# The two-dimensional Jordan–Wigner transformation as flux attachment

## Model, conventions and result

**Lattice.** Take a finite patch of a planar lattice, with open edges and no holes. Site $j$ sits at $\mathbf r_j=(x_j,y_j)$, also written $z_j=x_j+iy_j$, and the unit of length is the nearest-neighbour distance. The bonds are straight segments that meet at their ends and nowhere else. They divide the patch into convex polygons, called faces or plaquettes, and no site lies inside a face. The two cases treated are the square lattice and the kagome lattice, a network of corner-sharing triangles that enclose hexagons.

**Spins.** Each site holds a spin 1/2, a two-level system with states up and down. The operator $S_j^+$ turns down into up, $S_j^-$ is its adjoint, and $S_j^z$ has the values $\pm\tfrac12$. With $[X,Y]=XY-YX$, the spin algebra on one site is

$$[S_j^+,S_j^-]=2S_j^z,\qquad [S_j^z,S_j^\pm]=\pm S_j^\pm,\qquad (S_j^+)^2=0, \tag{1}$$

and operators on different sites commute. The XXZ Hamiltonian is

$$H=\frac J2\sum_{\langle jp\rangle}\left(S_j^+S_p^-+S_p^+S_j^-\right)+J\Delta\sum_{\langle jp\rangle}S_j^zS_p^z, \tag{2}$$

where $J>0$ and each bond $\langle jp\rangle$ is counted once. The first term moves an up spin to a neighbouring down site with amplitude $J/2$. The case $\Delta=0$ is the XY model.

**Fermions.** The operator $c_j^\dagger$ creates a spinless fermion on site $j$, and $c_j$ removes it. The occupation $n_j=c_j^\dagger c_j$ is 0 or 1. On one site, $c_jc_j^\dagger=1-n_j$ and $(c_j^\dagger)^2=0$. On different sites, exchanging the order of any two creation or removal operators gives a minus sign.

**Flux.** When a particle of charge $q$ hops from $p$ to $j$ in a vector potential $\mathbf A$, its amplitude is multiplied by the Peierls factor $e^{iA_{jp}}$. The link phase $A_{jp}$ is the integral of $\mathbf a=q\mathbf A/\hbar$ along the bond from $p$ to $j$. The flux $B_f$ of a face $f$ is the sum of the link phases taken counterclockwise round its edge. In these units one flux quantum, $h/q$, equals $2\pi$. The flux in this text is auxiliary: it is fixed by the positions of the fermions, and no magnetic field is applied to the spins.

Two sets of numerical link phases give the same spectrum if their fluxes agree modulo $2\pi$ on every face. Their difference then sums to a multiple of $2\pi$ round every closed path. Summing it from a reference site therefore defines one phase factor per site, which can be absorbed into the wavefunction. A choice among such sets is called a gauge.

**Mean field.** Let $n$ be the mean occupation per site and $m=n-\tfrac12$ the magnetisation per site. The mean-field model is defined by three replacements:

1. Every $n_l$ inside a link phase becomes $n$.
2. The $\Delta$ term is kept to first order in $n_l-n$. With four neighbours per site, as on both lattices, this shifts every one-fermion energy by $4J\Delta m$.
3. The flux pattern is continued periodically over the infinite lattice.

**Result.** Let $\theta_{jl}=\arg(\mathbf r_l-\mathbf r_j)$ be the angle, counterclockwise from the $x$ axis, of the vector from $j$ to $l$. The spins are represented by

$$S_j^+=c_j^\dagger U_j,\qquad U_j=\exp\Big(i\sum_{l\ne j}\theta_{jl}n_l\Big),\qquad S_j^z=n_j-\tfrac12. \tag{3}$$

The Hamiltonian becomes a tight-binding model with link phases that depend on the occupations,

$$H=\frac J2\sum_{\langle jp\rangle}\left(c_j^\dagger e^{iA_{jp}}c_p+\text{h.c.}\right)+J\Delta\sum_{\langle jp\rangle}\left(n_j-\tfrac12\right)\left(n_p-\tfrac12\right), \tag{4}$$

where h.c. denotes the adjoint. The flux through a face is

$$B_f=\sum_{l\in f}\alpha_{lf}\,n_l, \tag{5}$$

where the sum runs over the corners of $f$ and $\alpha_{lf}$ is the interior angle at corner $l$. The angles round an interior site add to $2\pi$, so a fermion there carries one flux quantum. On the square lattice the mean flux is $2\pi n$ per plaquette, and at $m=0$ the mean-field bands of the XY model are

$$\varepsilon_{\mathbf k}=\pm J\sqrt{\cos^2k_x+\cos^2k_y}. \tag{6}$$

## Route 1: operator algebra, from spins to flux

### Step 1. The algebra on one site

Take (3) as a trial form. The operator $U_j$ is unitary, and all the $U_j$ commute with one another because they are functions of the occupations. Since $U_j$ does not contain $n_j$, it also commutes with $c_j$ and $c_j^\dagger$. With $S_j^-=U_j^\dagger c_j$ this gives

$$S_j^+S_j^-=n_j,\qquad S_j^-S_j^+=1-n_j,\qquad (S_j^+)^2=0.$$

The difference of the first two expressions is $2n_j-1=2S_j^z$. The operator $S_j^+$ raises $n_j$ by one and leaves the other occupations unchanged. Hence $[S_j^z,S_j^+]=S_j^+$, and $S_p^z$ commutes with $S_j^+$ for $p\ne j$. These relations and their adjoints establish (1).

### Step 2. The algebra on two sites

For $p\ne j$, the operator $U_j$ contains the factor $e^{i\theta_{jp}n_p}$. Creating a fermion at $p$ changes this factor by $e^{i\theta_{jp}}$, and removing one changes it by the inverse:

$$U_jc_p^\dagger=e^{i\theta_{jp}}c_p^\dagger U_j,\qquad U_jc_p=e^{-i\theta_{jp}}c_pU_j.$$

Moving the $U$ operators to the right in the two possible orders gives

$$S_j^+S_p^+=e^{i\theta_{jp}}c_j^\dagger c_p^\dagger U_jU_p,\qquad S_p^+S_j^+=-e^{i\theta_{pj}}c_j^\dagger c_p^\dagger U_jU_p.$$

The minus sign comes from exchanging the two fermion operators. Reversing a vector turns it through half a circle, so $\arg(\mathbf r)-\arg(-\mathbf r)=\pi$ modulo $2\pi$, and

$$e^{i\theta_{pj}}=-e^{i\theta_{jp}}. \tag{7}$$

This geometric sign cancels the fermion sign, and $S_j^+$ commutes with $S_p^+$. The mixed products are

$$S_j^+S_p^-=c_j^\dagger U_jU_p^\dagger c_p,\qquad S_p^-S_j^+=-e^{i(\theta_{jp}-\theta_{pj})}\,c_j^\dagger U_jU_p^\dagger c_p,$$

and (7) makes them equal as well. The remaining commutators follow by taking adjoints.

Products of distinct $S_j^+$ acting on the empty lattice produce every occupation pattern once, up to a phase. The spin states and the fermion states therefore correspond one to one, with up meaning occupied.

### Step 3. The link phase

The exponent of $U_jU_p^\dagger$ contains the terms $\theta_{jp}n_p$ and $-\theta_{pj}n_j$. Both drop out between $c_j^\dagger$ and $c_p$, because $n_pc_p=0$ and $c_j^\dagger n_j=0$. Each other site $l$ contributes $(\theta_{jl}-\theta_{pl})n_l$. Thus $S_j^+S_p^-=c_j^\dagger e^{iA_{jp}}c_p$, with

$$A_{jp}=\sum_{l\ne j,p}w_{jp}^{\,l}\,n_l,\qquad w_{jp}^{\,l}=\operatorname{Arg}\frac{z_j-z_l}{z_p-z_l}. \tag{8}$$

Here $w_{jp}^{\,l}$ equals $\theta_{jl}-\theta_{pl}$ modulo $2\pi$, and Arg is chosen between $-\pi$ and $\pi$. With this choice, $w_{jp}^{\,l}$ is the signed angle through which the line of sight from $l$ turns while it follows the bond from $p$ to $j$. Inserting (8) and $S_j^z=n_j-\tfrac12$ into (2) gives (4).

### Step 4. The flux through a face

Add the link phases counterclockwise round a face and collect the coefficient of one occupation $n_l$. There are two cases.

- **The site $l$ is not a corner.** It then lies outside the convex face. The line of sight swings out and returns without completing a turn, so the signed angles add to zero.
- **The site $l$ is a corner.** The two bonds that end on $l$ do not contain $n_l$, by (8). The remaining bonds lead from the corner after $l$ to the corner before $l$. Along them the line of sight turns counterclockwise from one edge at $l$ to the other, through the interior angle $\alpha_{lf}$.

The two cases together give (5). Adding a fermion at an interior site therefore raises the total flux of the adjoining faces by $\sum_f\alpha_{lf}=2\pi$.

### Step 5. The square-lattice bands

A square has four corners with angle $\pi/2$, so its mean flux is $B=2\pi n$. At $m=0$ the filling is $n=\tfrac12$ and $B=\pi$.

Let $T_x$ and $T_y$ be the unitary operators that move one fermion a step along $+x$ and $+y$, including the mean link phase. The one-fermion Hamiltonian of the XY model is

$$\hat h=\frac J2\left(T_x+T_x^\dagger+T_y+T_y^\dagger\right).$$

The product $T_y^\dagger T_x^\dagger T_yT_x$ carries the fermion counterclockwise round a plaquette and equals $e^{iB}$. At $B=\pi$ this means $T_yT_x=-T_xT_y$. All products that mix the two directions then cancel in the square of $\hat h$:

$$\hat h^2=\frac{J^2}{4}\left(4+T_x^2+T_x^{\dagger2}+T_y^2+T_y^{\dagger2}\right).$$

The double steps $T_x^2$ and $T_y^2$ commute with each other and with $\hat h$, since each exchange brings two minus signs. Write their eigenvalues as $e^{-2ik_x}$ and $e^{-2ik_y}$. Every $\mathbf k$ occurs, because multiplying a state by a plane wave shifts $\mathbf k$ by an arbitrary amount. The identity $2+2\cos2k=4\cos^2k$ gives

$$\varepsilon_{\mathbf k}^2=J^2\left(\cos^2k_x+\cos^2k_y\right).$$

Multiplying a state by $(-1)^{x+y}$ reverses the sign of every single step and preserves the double steps. Both signs of the energy therefore occur at each $\mathbf k$, which proves (6).

## Route 2: magnetostatics and wavefunctions, from flux to spins

### Step 1. Fermions that carry flux tubes

Start from $N$ fermions on the lattice, without reference to spins. Attach to each a tube of flux $2\pi\nu$, perpendicular to the plane, where $\nu$ is an integer to be determined. The tube has a circular cross-section of radius $\rho$ centred on the site, and the field inside it has the uniform value $2\nu/\rho^2$. Choose $\rho$ smaller than the distance from any site to any bond that does not end on it.

Take the vector potential of one tube to be azimuthal about its centre. Stokes' theorem on a circle of radius $r$ gives its magnitude:

$$a(r)=\frac{\nu r}{\rho^2}\quad(r\le\rho),\qquad a(r)=\frac{\nu}{r}\quad(r\ge\rho).$$

Define the fermion model by hopping amplitudes $J/2$, each multiplied by the Peierls factor due to the tubes of the other fermions. Add the interaction $J\Delta(n_j-\tfrac12)(n_p-\tfrac12)$ on every bond. This model has the form (4).

### Step 2. Link phases and fluxes

A bond that ends on a tube's centre runs radially, at right angles to the vector potential, and receives no phase from that tube. Every other bond stays outside the tube at $z_l$, where $\mathbf a\cdot d\mathbf r$ is $\nu$ times the change in polar angle about $z_l$. That tube contributes

$$\int_p^j\mathbf a\cdot d\mathbf r=\nu\operatorname{Im}\int_{z_p}^{z_j}\frac{dz}{z-z_l}=\nu\operatorname{Im}\operatorname{Log}\frac{z_j-z_l}{z_p-z_l}. \tag{9}$$

The logarithm is the principal one, because a straight segment that misses $z_l$ subtends less than half a turn.

By Stokes' theorem, the sum of the link phases round a face is the field integrated over that face. A tube at corner $l$ overlaps the face in a circular sector of angle $\alpha_{lf}$ and area $\alpha_{lf}\rho^2/2$, and tubes at other sites do not overlap it. Multiplying area by field gives

$$B_f=\nu\sum_{l\in f}\alpha_{lf}\,n_l. \tag{10}$$

The radius $\rho$ has cancelled from both (9) and (10).

### Step 3. Removing the phases from the Schrödinger equation

Describe the fermions by an antisymmetric wavefunction $\psi(Z_1,\dots,Z_N)$, where $Z_a$ is the complex coordinate of the site occupied by particle $a$. The positions are distinct, by the Pauli principle. Write $u(z)=z/|z|$ for the phase factor of a complex number. By (9), the hopping part of the Hamiltonian acts as

$$(H_{\rm hop}\psi)(Z_1,\dots,Z_N)=\frac J2\sum_a\sum_{Z'}\prod_{b\ne a}u\!\left(\frac{Z_a-Z_b}{Z'-Z_b}\right)^{\nu}\psi(Z_a\to Z'). \tag{11}$$

Here $Z'$ runs over the empty neighbours of $Z_a$, and $\psi(Z_a\to Z')$ is the wavefunction with that one argument replaced.

Introduce the Vandermonde determinant $V$, whose column $b$ holds $1,Z_b,\dots,Z_b^{N-1}$, and its phase factor $G$:

$$V=\prod_{a<b}(Z_b-Z_a),\qquad G=u(V)^\nu.$$

Distinct positions make $V$ nonzero, and an integer $\nu$ makes $G$ single-valued. Moving particle $a$ changes the $N-1$ factors of $V$ that contain $Z_a$. In the ratio of new to old factors the order of subtraction cancels, so

$$\frac{G}{G(Z_a\to Z')}=\prod_{b\ne a}u\!\left(\frac{Z_a-Z_b}{Z'-Z_b}\right)^{\nu}.$$

This is the Peierls factor in (11). Substituting $\psi=G\chi$ therefore removes every phase:

$$G^{-1}H_{\rm hop}\,G\chi=\frac J2\sum_a\sum_{Z'}\chi(Z_a\to Z'). \tag{12}$$

The interaction depends on the positions and moves no particle, so multiplication by $G$ leaves it unchanged. Since $|G|=1$, the substitution also preserves the norm.

### Step 4. The amount of flux that turns fermions into spins

Exchanging two particles exchanges two columns of the determinant. Then $V$ changes sign and $G$ is multiplied by $(-1)^\nu$. As $\psi$ is antisymmetric, $\chi$ is antisymmetric for even $\nu$ and symmetric for odd $\nu$.

Now expand a spin state with $N$ up spins in the basis $S^+_{Z_1}\cdots S^+_{Z_N}|{\downarrow}\rangle$, where $|{\downarrow}\rangle$ has all spins down and each set of sites is counted once. The amplitude is symmetric because the raising operators commute, and the positions are distinct because $(S_j^+)^2=0$. The first term of (2) acts on this amplitude as the right side of (12), and the second term equals the fermion interaction.

For odd $\nu$, the function $\chi$ is therefore a wavefunction of the XXZ model, and the two models have the same spectrum. The smallest positive choice is $\nu=1$: one flux quantum per fermion. With this choice (10) becomes (5).

### Step 5. Reading off the operator

For $\nu=1$, the relation $\psi=G\chi$ identifies the basis states as

$$S^+_{Z_1}\cdots S^+_{Z_N}|{\downarrow}\rangle=G(Z_1,\dots,Z_N)\,c^\dagger_{Z_1}\cdots c^\dagger_{Z_N}|0\rangle,$$

where $|0\rangle$ is the empty lattice. Applying $S_j^+$ for an empty site $j$ puts $z_j$ at the front of the list. On the fermion side this adds $c_j^\dagger$ at the front and multiplies the phase factor by

$$\frac{G(z_j,Z_1,\dots,Z_N)}{G(Z_1,\dots,Z_N)}=\prod_{b=1}^Nu(Z_b-z_j)=\exp\Big(i\sum_{l\ne j}\theta_{jl}n_l\Big).$$

If site $j$ is occupied, both $S_j^+$ and $c_j^\dagger$ give zero. The identity $S_j^+=c_j^\dagger U_j$ thus holds on every basis state. Up spins sit on the occupied sites, so $S_j^z=n_j-\tfrac12$, which completes (3).

### Step 6. The square-lattice bands

Each square holds a quarter of the tube at each of its four corners, so the mean flux is $2\pi n$, or $\pi$ at $m=0$. Choose the gauge with phase zero on horizontal bonds and phase $\pi x$ on upward bonds in column $x$. Each plaquette then has flux $\pi(x+1)-\pi x=\pi$. The one-fermion equation of the XY model is

$$\varepsilon\psi_{x,y}=\frac J2\left[\psi_{x+1,y}+\psi_{x-1,y}+(-1)^x\left(\psi_{x,y+1}+\psi_{x,y-1}\right)\right].$$

Its period along $x$ is two sites. Insert a Bloch wave $e^{i(k_xx+k_yy)}$ with amplitude $v_e$ on even columns and $v_o$ on odd columns:

$$\varepsilon\begin{pmatrix}v_e\\v_o\end{pmatrix}=J\begin{pmatrix}\cos k_y&\cos k_x\\\cos k_x&-\cos k_y\end{pmatrix}\begin{pmatrix}v_e\\v_o\end{pmatrix}.$$

The matrix, with its factor $J$, has trace zero and determinant $-J^2(\cos^2k_x+\cos^2k_y)$, so its eigenvalues are (6). Each band holds one state per two sites, and at $n=\tfrac12$ the lower band is full. The bands touch where both cosines vanish.

## The kagome XXZ model

### One triangle

Put two up spins on a single triangle and set $\Delta=0$. The one down spin hops among three sites with amplitude $J/2$, so the energies are $J$, $-J/2$ and $-J/2$.

In the fermion description, every allowed hop takes place with the third corner occupied. Each counterclockwise hop then has phase $\pi/3$, and the three add to $\pi$. A three-site ring with total phase $\phi$ has the one-fermion levels $J\cos[(\phi+2\pi s)/3]$, with $s=0,1,2$. For $\phi=\pi$ these are $J/2$, $-J$ and $J/2$. Filling two of them gives $J$, $-J/2$ and $-J/2$, the spin energies. Omitting the link phases would give $-J$, $J/2$ and $J/2$ instead.

### Mean fluxes

The kagome unit cell contains three sites, two triangles and one hexagon. Each site is a corner of two triangles, with angle $\pi/3$, and of two hexagons, with angle $2\pi/3$. Equation (5) gives the mean fluxes

$$B_{\rm tri}=\pi n,\qquad B_{\rm hex}=4\pi n,\qquad B_{\rm cell}=2B_{\rm tri}+B_{\rm hex}=6\pi n.$$

If the link phases have the period of this cell, each bond enters $B_{\rm cell}$ twice with opposite directions, so $B_{\rm cell}$ must vanish modulo $2\pi$. At $m=0$ the fluxes are $\pi/2$ per triangle, $2\pi$ per hexagon and $3\pi$ per cell, and a larger cell is required. At $n=\tfrac13$ and $n=\tfrac23$ the condition is met.

For these two fillings, give each bond the phase $\phi/3$, with $\phi=\pi n$, counterclockwise round its own triangle. A hexagon traverses six such bonds in the opposite direction and has flux $-2\phi$. This equals $4\pi n$ modulo $2\pi$ at both fillings, so the choice is a valid gauge.

### Bands at one-third filling

Label the three sites counterclockwise round a triangle. Let $\mathbf d_1,\mathbf d_2,\mathbf d_3$ be the steps $1\to2$, $2\to3$ and $3\to1$, which add to zero. The other triangle is the first rotated by $\pi$, so it has the steps $-\mathbf d_s$ in the same counterclockwise order. With $q_s=\mathbf k\cdot\mathbf d_s$, $C_s=\cos q_s$ and $g=e^{i\phi/3}$, the Bloch matrix of the hopping is

$$\hat h(\mathbf k)=J\begin{pmatrix}0&g^*C_1&gC_3\\gC_1&0&g^*C_2\\g^*C_3&gC_2&0\end{pmatrix}.$$

Put $P=C_1C_2C_3$. Because $q_1+q_2+q_3=0$,

$$C_1^2+C_2^2+C_3^2=1+2P=\tfrac34+\tfrac14\left|1+e^{2iq_1}+e^{2i(q_1+q_2)}\right|^2.$$

The modulus ranges from 0 to 3, so $P$ ranges from $-\tfrac18$ to 1. The band energies are $J\lambda+4J\Delta m$, where $\lambda$ solves the characteristic equation

$$\lambda^3-(1+2P)\lambda-2P\cos\phi=0. \tag{13}$$

At $n=\tfrac13$, where $m=-\tfrac16$ and $\phi=\pi/3$, this reads $\lambda^3-\lambda=P(2\lambda+1)$. The value $\lambda=-\tfrac12$ is not a root, so each root determines $P$ uniquely. Each band is therefore monotonic in $P$, with its edges at the two ends of the range.

At $P=1$, the substitution $\lambda=2\cos\beta$ gives $\cos3\beta=\tfrac12$. At $P=-\tfrac18$, the substitution $\lambda=\cos\beta$ gives $\cos3\beta=-\tfrac12$. The table lists the band edges for a model magnet with the assumed parameters $J$ = 10 meV and $\Delta$ = 0.5, including the shift $4J\Delta m$ = −3.33 meV.

| Band | $\lambda$ at $P=1$ | $\lambda$ at $P=-\tfrac18$ | Energy range (meV) |
|---|---|---|---|
| Lower | $2\cos(7\pi/9)$ | $\cos(8\pi/9)$ | -18.65 to -12.73 |
| Middle | $2\cos(5\pi/9)$ | $\cos(4\pi/9)$ | -6.81 to -1.60 |
| Upper | $2\cos(\pi/9)$ | $\cos(2\pi/9)$ | 4.33 to 15.46 |

One fermion per cell fills the lower band. At fixed flux, the gap to the middle band is

$$E_g=J\left[2\cos\frac{5\pi}{9}-\cos\frac{8\pi}{9}\right].$$

This is 0.592 $J$, or 5.92 meV for the model, and the uniform shift cancels from it. At $n=\tfrac23$, $\cos\phi$ changes sign, which reverses the sign of every root of (13). Two bands are then full, and the gap above them is again $E_g$.

The wave number $k$ along a bond direction gives $P=\cos^2(k/2)\cos k$, and the plot follows the three kagome bands along this line for $n=\tfrac13$, $J$ = 10 meV and $\Delta$ = 0.5. Every band has its edges at the zone centre, $k=0$, where $P=1$, and at the zone corner, $k=2\pi/3$, where $P=-\tfrac18$. The gap of 5.92 meV is indirect: it runs from the top of the full lower band at the corner to the bottom of the middle band at the centre.

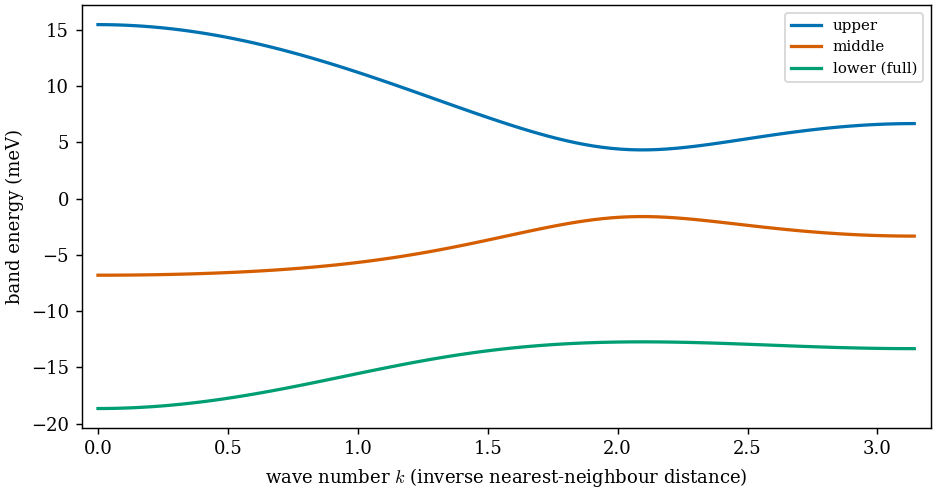

## What each route assumes

**Both routes** assume one spin 1/2 per site, the Hamiltonian (2), and a finite planar patch with open edges, straight bonds and convex faces. Under these premises, (3), (4) and (5) are operator identities for any $J$ and $\Delta$.

**Route 1** assumes the form of the operator and derives the flux.

- The commutators use the fermion algebra and the sign rule (7). They make no use of the bonds, so (3) holds for any finite set of distinct points in the plane.
- The flux rule uses the choice of Arg in (8). Adding $2\pi$ to one angle $w_{jp}^{\,l}$ leaves $e^{iA_{jp}}$ unchanged, because $n_l$ is 0 or 1, but it shifts the mean link phase by $2\pi n$. This choice is therefore a premise of the mean-field bands.

**Route 2** assumes the flux tubes and derives the operator.

- Each hop collects the Peierls phase of the other fermions' tubes once, along the straight bond.
- The tubes are circular, centred on the sites and thin. This fixes the share of each face at $\alpha_{lf}/2\pi$, and it fixes the branch of the logarithm in (9).
- The flux number $\nu$ is an integer, and the symmetry of the spin wavefunction then requires it to be odd. Every odd $\nu$ gives the same spin model, while the mean flux from (10) is proportional to $\nu$. The choice $\nu=1$ is a premise of the kagome bands, whose equation (13) contains the triangle flux $\phi=\nu\pi n$. The square-lattice bands (6) are the same for every odd $\nu$, because at $m=0$ the flux $\nu\pi$ equals $\pi$ modulo $2\pi$.

**The band energies** in (6) and (13) rest in addition on the three mean-field replacements: uniform occupation in the link phases, a $\Delta$ term of first order in $n_l-n$, and a periodic infinite lattice. They are energies of that mean-field model, and their values in meV belong to the assumed $J$ and $\Delta$.